# Reading two oxidation paths

A metal sphere oxidises inside its own oxide shell. In this model, a fixed 1 V across the oxide drives ion jumps at its outer surface, the slow step. The map compares how fast the core surface recedes with the speed of a flat metal under equally thick oxide. Each grey arrow follows one particle of initial radius $R$.

1. From the arrows alone, does the oxide fill less, the same or more volume than the metal it replaces?
2. Which particle has the smaller fraction of its metal left when it becomes faster than the flat metal?

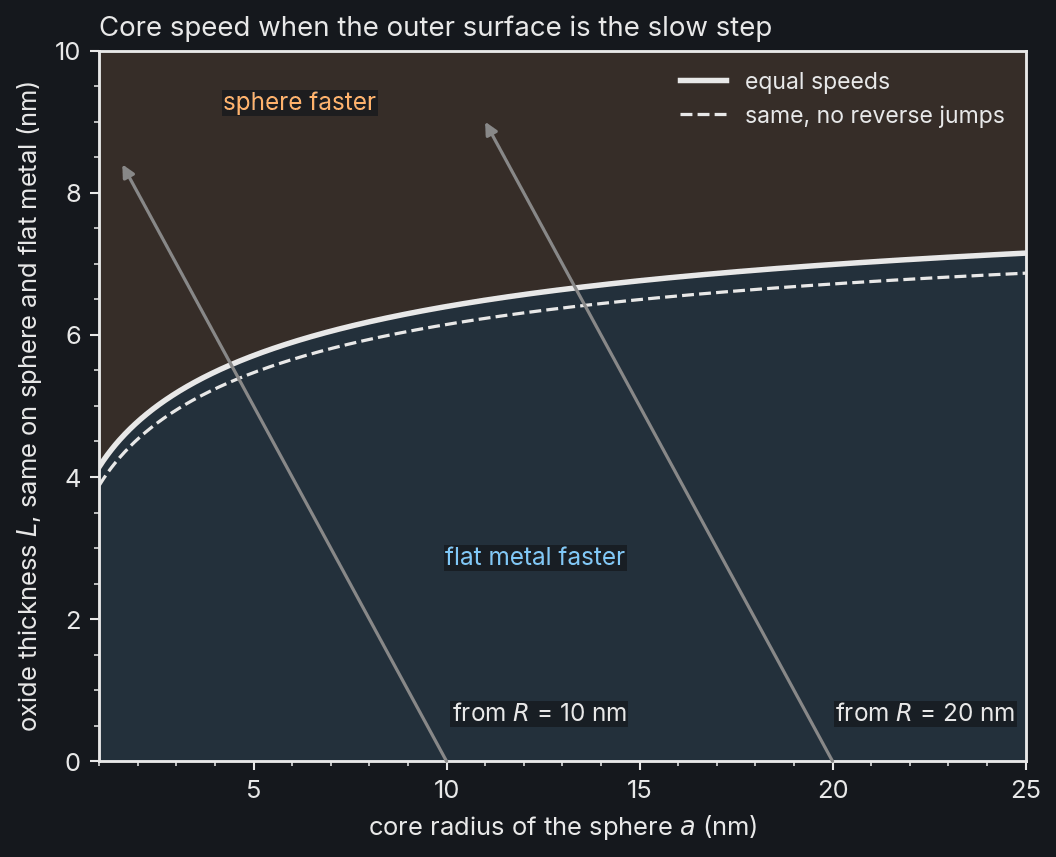

**Reasoning**

**1. The same volume.** Use the tick marks, since the axes have different scales: each nanometre lost from the core radius $a$ adds one nanometre to the oxide thickness $L$. The outer radius $a+L$ therefore stays at $R$, and the oxide exactly fills the space the metal has left.

**2. The smaller particle.** Its arrow meets the solid line near $a=4.4$ nm, where $(4.4/10)^3\approx0.09$ of the metal remains. Read the other crossing and cube its ratio to 20 nm: the fraction is more than three times as large.

The fixed outer radius also explains why each shape has its own winning stretch. Curvature weakens the outer field, multiplying the jump rate per area by $e^{-\lambda/R}$, where $\lambda=15.5$ nm measures the voltage's pull on an ion against thermal energy. Along an arrow this penalty never changes. What grows is the area advantage $(R/a)^2$: a large outer surface draws ions from an ever smaller core. Flat metal wins until the two factors balance, at

$$a=R\,e^{-\lambda/(2R)}.$$

For $R=10$ nm this gives 4.6 nm, the crossing with the dashed line, which ignores reverse jumps. Including them delays the sphere's lead slightly, because its weaker outer field suppresses backward jumps less well.